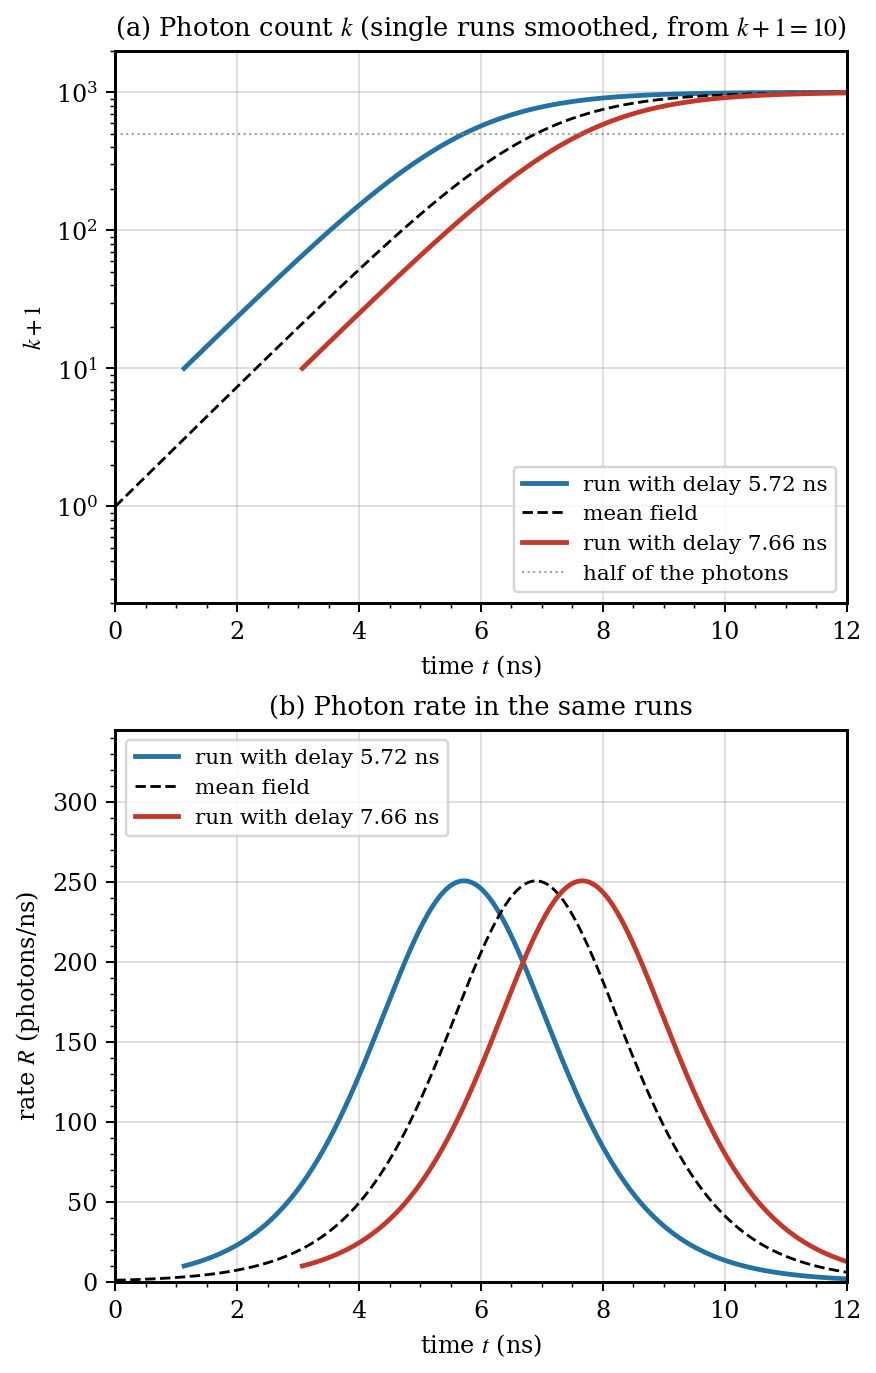

How long would one of these molecules take to emit if it were alone? The curves are for a model of identical molecules, all excited at $t=0$, that emit into one shared channel without dephasing or other losses. Their lone-molecule lifetime $\tau_1$ can be found from two readings.

After $k$ photons, $N-k$ of the $N$ molecules are still excited, and collective emission speeds each one up by a factor $k+1$:

$$R=\frac{(N-k)(k+1)}{\tau_1}$$

**Plateau, panel (a).** Every molecule emits one photon, so the curves level off at $N\approx1000$, readable to about 3%.

**Peak, panel (b).** The rate is highest when half the photons are out. Both factors are then close to 500, so

$$\tau_1\approx\frac{500\times500}{R_\text{max}}$$

Read $R_\text{max}$ from any of the three peaks, to about 2%. The random delay of a run moves its pulse but leaves this height unchanged.

The result is $\tau_1\approx1000$ ns. Since $N$ enters squared, its 3% becomes 6% and dominates the error: $\tau_1=1.00\pm0.06$ µs. A burst lasting a few nanoseconds thus reveals a lifetime hundreds of times longer.